# Further instability of the coherent saddle in a perpendicular disc

## Model, conventions, result

**Layer.** A free layer is a disc of diameter $D=2R$ and thickness $t$. Its unit magnetization $\mathbf m$ is uniform through the thickness, and $z$ is the disc normal. The energy is

$$E=t\int_{\text{disc}}\left[A|\nabla\mathbf m|^2-K m_z^2\right]dS,\qquad A>0,\quad K>0 .$$

- $A$ is the exchange stiffness, with the convention $A|\nabla\mathbf m|^2$ (no factor $1/2$).
- $K$ is the local effective anisotropy: the perpendicular anisotropy minus the thin-film demagnetizing term $\mu_0M_s^2/2$.
- $A$ and $K$ are constant over the disc. At a raised temperature they take their values at that temperature.
- The edge is free: there is no edge anisotropy and no antisymmetric exchange.
- The exchange length is $\delta=\sqrt{A/K}$.

**States.** The minima are $\mathbf m=\pm\hat{\mathbf z}$. Coherent reversal passes through a uniform in-plane state, taken here as $\mathbf m=\hat{\mathbf x}$. This state lies $KV$ above the minima, with $V=\pi R^2t$. Rotating it within the plane costs nothing, so this rotation is a neutral mode for every $D$.

**Result.** Let $x_1$ be the first positive zero of $J_1'$, $x_1=$ 1.841. The critical diameter is

$$D_c=2x_1\sqrt{A/K},$$

with $2x_1=$ 3.682.

- For $D<D_c$ the in-plane state has one unstable mode, the uniform tilt towards $\pm z$.
- As $D$ passes $D_c$, two further modes become unstable together. They are a degenerate pair in which $m_z$ has opposite signs on opposite halves of the disc. The number of unstable modes goes from 1 to 3.

## Route A: linearized torque equation and Bessel modes

**A1. Equation of motion.** Take the Landau–Lifshitz–Gilbert equation with $\gamma>0$ and damping $\alpha>0$:

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B+\alpha\,\mathbf m\times\dot{\mathbf m},\qquad
\mathbf B=\frac{2}{M_s}\left(A\nabla^2\mathbf m+Km_z\hat{\mathbf z}\right).$$

The field $\mathbf B$ is $-1/M_s$ times the variational derivative of the energy density. The edge term of the same variation requires $\mathbf m\times\partial_n\mathbf m=0$. Since $|\mathbf m|=1$ gives $\mathbf m\cdot\partial_n\mathbf m=0$, the edge condition is $\partial_n\mathbf m=0$.

**A2. Linearize.** Put $\mathbf m=(1,u,p)$ with small $u,p$. To first order

$$\dot u+\alpha\dot p=\frac{2\gamma}{M_s}\left(A\nabla^2p+Kp\right),\qquad
\dot p-\alpha\dot u=-\frac{2\gamma}{M_s}A\nabla^2u .$$

Both components obey $\partial_n u=\partial_n p=0$. Expand them in the same modes, $-\nabla^2\psi=k^2\psi$ with $\partial_n\psi=0$. For one mode define

$$a=\frac{2\gamma}{M_s}Ak^2,\qquad b=\frac{2\gamma}{M_s}(Ak^2-K).$$

Then $\dot u+\alpha\dot p=-bp$ and $\dot p-\alpha\dot u=au$.

**A3. Growth rates.** With time dependence $e^{st}$ the determinant condition is

$$s^2+(\alpha s+a)(\alpha s+b)=0
\;\Longleftrightarrow\;
(1+\alpha^2)s^2+\alpha(a+b)s+ab=0 .$$

- $k=0$: here $a=0$ and $b=-2\gamma K/M_s$. One root is $s=0$, the in-plane rotation. The other is $s=2\gamma\alpha K/[M_s(1+\alpha^2)]>0$, the uniform tilt.
- $k>0$, $Ak^2>K$: all three coefficients are positive, so both roots have negative real part. The mode decays.
- $k>0$, $Ak^2<K$: the product of the roots is negative, so there is one growing and one decaying solution.

Hence each nonuniform mode with $k<1/\delta$ adds one growing solution. The damping changes its rate but not its threshold.

**A4. Modes of the disc.** Separation in polar coordinates gives

$$\psi=J_m(kr)\cos m\theta\quad\text{or}\quad J_m(kr)\sin m\theta,\qquad J_m'(kR)=0,$$

with the sine absent for $m=0$. Together with the constant, these modes are complete on the disc. A mode grows when its value $x=kR$ satisfies $x<R/\delta$. What remains is to find the smallest positive $x$.

**A5. Smallest zero.** Consider the interval $0<x\le2$.

*Orders $m\ge2$.* Bessel's equation reads

$$x\,(xJ_m')'=(m^2-x^2)J_m .$$

Near $x=0$, $J_m$ and $J_m'$ are positive. While $x<m$, the right side is positive and $xJ_m'$ increases. So $J_m'$ has no zero in $(0,m]$, and hence none in $(0,2]$.

*Order $m=0$.* Here $J_0'=-J_1$. With $y=x^2/4\le1$,

$$J_1(x)=\frac x2\sum_{k\ge0}\frac{(-1)^ky^k}{k!\,(k+1)!}$$

is an alternating series with decreasing terms. Therefore $J_1\ge\frac x2\left(1-\frac y2\right)\ge\frac x4>0$, and $J_0'$ has no zero in $(0,2]$.

*Order $m=1$.* The argument used for $m\ge2$ gives $J_1'>0$ on $(0,1]$. At $x=2$ the differentiated series gives

$$J_1'(2)<\frac12\left(1-\frac32+\frac5{12}\right)=-\frac1{24}.$$

So $J_1'$ has a zero in $(1,2)$. At any such zero, Bessel's equation gives $J_1''=-(1-1/x^2)J_1<0$. Every crossing is therefore downward, which permits a single crossing. Its position is $x_1=$ 1.84118.

**A6. Conclusion.** For $R/\delta\le2$ the growing solutions are the uniform tilt and, once $R/\delta>x_1$, the pair $J_1(x_1r/R)\cos\theta$ and $J_1(x_1r/R)\sin\theta$. The threshold is $R=x_1\delta$, that is

$$D_c=2x_1\sqrt{A/K}.$$

## Route B: energy curvature and an integral operator

This route uses no equation of motion and no Bessel function. It encloses the threshold between two bounds.

**B1. Energy relative to the saddle.** Write

$$\mathbf m=\left(\sqrt{1-p^2}\cos\phi,\ \sqrt{1-p^2}\sin\phi,\ p\right).$$

Differentiation gives, with $E_s$ the energy of the in-plane state,

$$E-E_s=t\int\left[\frac{A|\nabla p|^2}{1-p^2}+A(1-p^2)|\nabla\phi|^2-Kp^2\right]dS .$$

To second order in $p$ and $\phi$,

$$E_2=At\int\left[|\nabla p|^2+|\nabla\phi|^2-\frac{p^2}{\delta^2}\right]dS .$$

The $\phi$ part is never negative. Unstable modes are independent directions in $p$ along which $E_2<0$.

**B2. Angular sectors.** Let $\rho=r/R$ and $\lambda=(R/\delta)^2$. A Fourier series in $\theta$ splits the $p$ part into sectors. Each radial amplitude $f$ contributes, up to a positive factor,

$$q_m[f]=\int_0^1\left[f'^2+\frac{m^2}{\rho^2}f^2-\lambda f^2\right]\rho\,d\rho .$$

Let $\mu$ denote the eigenvalues of

$$-\frac1\rho(\rho f')'+\frac{m^2}{\rho^2}f=\mu f,\qquad f\ \text{regular at }0,\quad f'(1)=0 .$$

In normalized eigenfunctions with coefficients $c_k$, $q_m=\sum_k(\mu_k-\lambda)c_k^2$. So a sector has as many negative directions as it has eigenvalues $\mu<\lambda$. Sectors with $m\ge1$ count twice, for cosine and sine.

**B3. Inverse operator.** For $m\ge1$ the inverse has the kernel, with weight $\rho\,d\rho$,

$$G_m(\rho,\sigma)=\frac{\rho_<^m\left(\rho_>^m+\rho_>^{-m}\right)}{2m},$$

where $\rho_<$ and $\rho_>$ are the smaller and larger of $\rho,\sigma$. It is regular at 0, has zero slope at 1, and its slope jumps by $-1/\sigma$ at $\rho=\sigma$, as the equation requires.

Its eigenvalues are $\nu=1/\mu>0$. The symmetrized kernel $\sqrt{\rho\sigma}\,G_m$ is continuous, so Mercer's theorem gives their sum:

$$\sum_k\nu_k=\int_0^1G_m(\rho,\rho)\,\rho\,d\rho=\frac{m+2}{4m(m+1)}=\frac14\left(\frac2m-\frac1{m+1}\right).$$

This sum decreases with $m$. It is $3/8$ for $m=1$ and $1/6$ for $m=2$. All $\nu_k$ are positive, so each is smaller than the sum. Hence $\mu>6$ in every sector with $m\ge2$.

**B4. Sector $m=0$.** The constant has $\mu=0$; it is the uniform tilt, unstable for every $D$. For a nonconstant eigenfunction, differentiate the equation. Then $g=f'$ obeys the $m=1$ equation with the same $\mu$ and with $g(1)=0$. The inverse for that end condition has kernel $\rho_<(\rho_>^{-1}-\rho_>)/2$ and trace

$$\int_0^1\frac{1-\rho^2}{2}\,\rho\,d\rho=\frac18 .$$

Hence $\mu>8$ for the nonuniform modes of this sector.

**B5. Sector $m=1$: iteration.** Start from $u_0=\rho$ and apply the inverse repeatedly, $u_{n+1}=G_1u_n$. Using

$$\frac1\rho\left(\rho(\rho^s)'\right)'-\frac{\rho^s}{\rho^2}=(s^2-1)\rho^{s-2}$$

and $u_n'(1)=0$ for $n\ge1$,

$$u_1=\frac{3\rho-\rho^3}{8},\qquad u_2=\frac{22\rho-9\rho^3+\rho^5}{192}.$$

Define the moments $a_n=\int_0^1u_0u_n\,\rho\,d\rho$. Since $G_1$ is symmetric, $a_{i+j}=\int_0^1u_iu_j\,\rho\,d\rho$. Thus

$$a_0=\frac14,\qquad a_1=\frac7{96},\qquad a_2=\frac{11}{512},$$

and $u_1,u_2$ also supply $a_3=$ 0.006336806 and $a_4=$ 0.001869258.

**B6. Two-sided bounds.** Order the eigenvalues as $\nu_1>\nu_2>\dots$. With $w_k\ge0$ the squared overlap of $u_0$ with the $k$th normalized eigenfunction, $a_n=\sum_kw_k\nu_k^n$.

*Lower bounds on $\nu_1$.* Each extra factor $\nu_k$ is at most $\nu_1$, so $\nu_1\ge a_{n+1}/a_n$. The first ratio gives $\nu_1\ge7/24$. The last one gives

$$\mu_1\le\frac{a_3}{a_4}.$$

*Second eigenvalue.* The trace gives $\nu_2<\frac38-\nu_1\le\frac38-\frac7{24}=\frac1{12}$. Hence $\mu_k>12$ for $k\ge2$.

*Upper bound on $\nu_1$.* Put $\beta=1/12$. For every $k$,

$$(\nu_1-\nu_k)(\nu_k-\beta)\le0,$$

with equality at $k=1$. Multiply by $w_k\nu_k^2$ and sum:

$$\nu_1(a_3-\beta a_2)\le a_4-\beta a_3 .$$

The bracket on the left is positive, since $a_3/a_2$ is 0.295, which exceeds $1/12$. Therefore

$$\frac{a_3-\beta a_2}{a_4-\beta a_3}\le\mu_1\le\frac{a_3}{a_4}.$$

The numerical interval for $\mu_1$ runs from 3.389853 to 3.390011.

**B7. Conclusion.** The first nonuniform instability occurs at $\lambda=\mu_1$, in the doubly counted sector $m=1$. Since $D/\delta=2\sqrt\lambda$, the critical ratio $D_c/\delta$ lies between 3.68231 and 3.68240. To four figures both ends give 3.682. Route A's value of $x_1^2$, 3.389958, lies inside the interval for $\mu_1$.

The bounds of B3, B4 and B6 also fix the count above threshold. For $\mu_1<\lambda\le6$ there are exactly three unstable modes: the uniform tilt and the pair.

Step B7 is drawn here as the curvature $\mu-\lambda$ of the lowest mode in each of the sectors $m=0,1,2$, against $D/\delta=2\sqrt\lambda$. The uniform tilt has negative curvature at every diameter, and the $m=1$ pair joins it at the marked ratio $D_c/\delta=$ 3.682. The $m=2$ pair is still stable there and changes sign only in a larger disc.

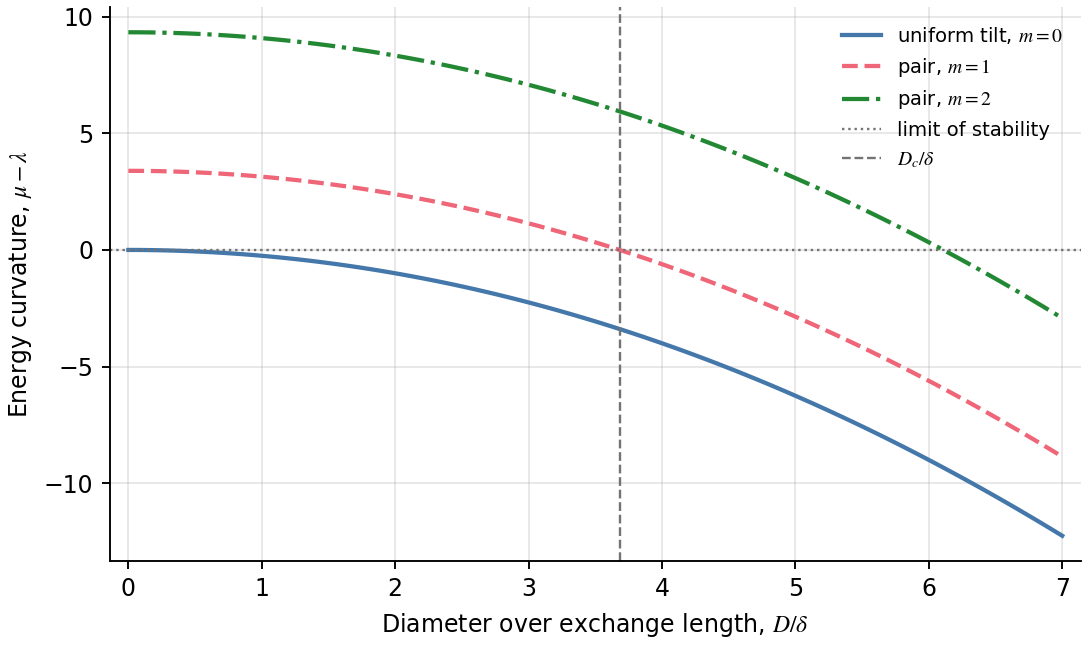

## Consequence for the retention barrier

For $D>D_c$ the barrier between $+\hat{\mathbf z}$ and $-\hat{\mathbf z}$ lies strictly below $KV$. The proof is an explicit path.

1. Let $v=cJ_1(x_1r/R)\cos\theta$, with $c$ chosen so that $\int v^2dS=\pi R^2$. Its mean over the disc is zero.
2. Keep $\phi=0$ and take $p=\varepsilon(\cos\tau+v\sin\tau)$, with $\tau$ running from 0 to $\pi$. This joins the uniform tilts $p=\varepsilon$ and $p=-\varepsilon$.
3. The second-order energy on the path is
$$E_2=-At\,\pi R^2\varepsilon^2\left[\frac{\cos^2\tau}{\delta^2}+\left(\frac1{\delta^2}-\frac{x_1^2}{R^2}\right)\sin^2\tau\right].$$
For $R>x_1\delta$ it is negative at every $\tau$.
4. The remaining terms are of order $\varepsilon^4$. For small enough $\varepsilon$ the whole path stays below $E_s$.
5. From $p=\pm\varepsilon$, uniform rotation to $p=\pm1$ has $E-E_s=-KVp^2$, which falls monotonically.

At $D=D_c$ the height of the coherent saddle is

$$KV=K\,\pi x_1^2\frac AK\,t=\pi x_1^2At .$$

The anisotropy has cancelled. At threshold this height depends on exchange and thickness alone.

## Free layer at 150 °C

Take a model disc with $D=$ 25 nm and $t=$ 1.5 nm. The values of $A$ and $K$ in the table are assumed, with both parameters softened at the higher temperature.

| Temperature (°C) | $A$ (J/m) | $K$ (J/m³) | $\delta$ (nm) | $D_c$ (nm) | $D/\delta$ | Unstable modes |
|---|---|---|---|---|---|---|
| 25 | 1.2 × 10⁻¹¹ | 3 × 10⁵ | 6.32 | 23.3 | 3.95 | 3 |
| 150 | 9 × 10⁻¹² | 1.5 × 10⁵ | 7.75 | 28.5 | 3.23 | 1 |

Heating changes the critical diameter by the factor

$$\frac{D_c^{\text{hot}}}{D_c^{\text{cold}}}=\sqrt{\frac{A^{\text{hot}}/A^{\text{cold}}}{K^{\text{hot}}/K^{\text{cold}}}},$$

here 1.22. The threshold rises when $K$ falls by the larger fraction, as assumed in this model. The same disc then regains a coherent saddle with a single unstable mode.

The height of the coherent saddle, $KV$, falls in proportion to $K$. For the model disc it is 18.9 $k_BT$ at 150 °C. A hot disc of diameter $D_c$ has $\pi x_1^2At=$ 24.6 $k_BT$.

## What each route assumes

**Both routes**

- Magnetization of fixed length, uniform through the thickness.
- Constant $A$ and $K$ at the chosen temperature.
- Dipolar energy represented by its local term inside $K$.
- A circular disc with a free edge, no applied field and no spin torque.
- Small deviations from the uniform in-plane state.

**Route A**

- Landau–Lifshitz–Gilbert dynamics with $\gamma>0$ and $\alpha>0$. Instability means a solution that grows in time.
- Completeness of the separated modes with zero normal slope.
- Bessel's equation and the power series of $J_1$.

**Route B**

- The energy alone; $\gamma$, $\alpha$ and the dynamical role of $M_s$ do not enter. Instability means negative curvature of the energy.
- A complete set of radial eigenfunctions in each angular sector.
- Mercer's theorem for the continuous, positive, symmetrized kernels.
- A finite number of iterations, which yields an interval for the threshold.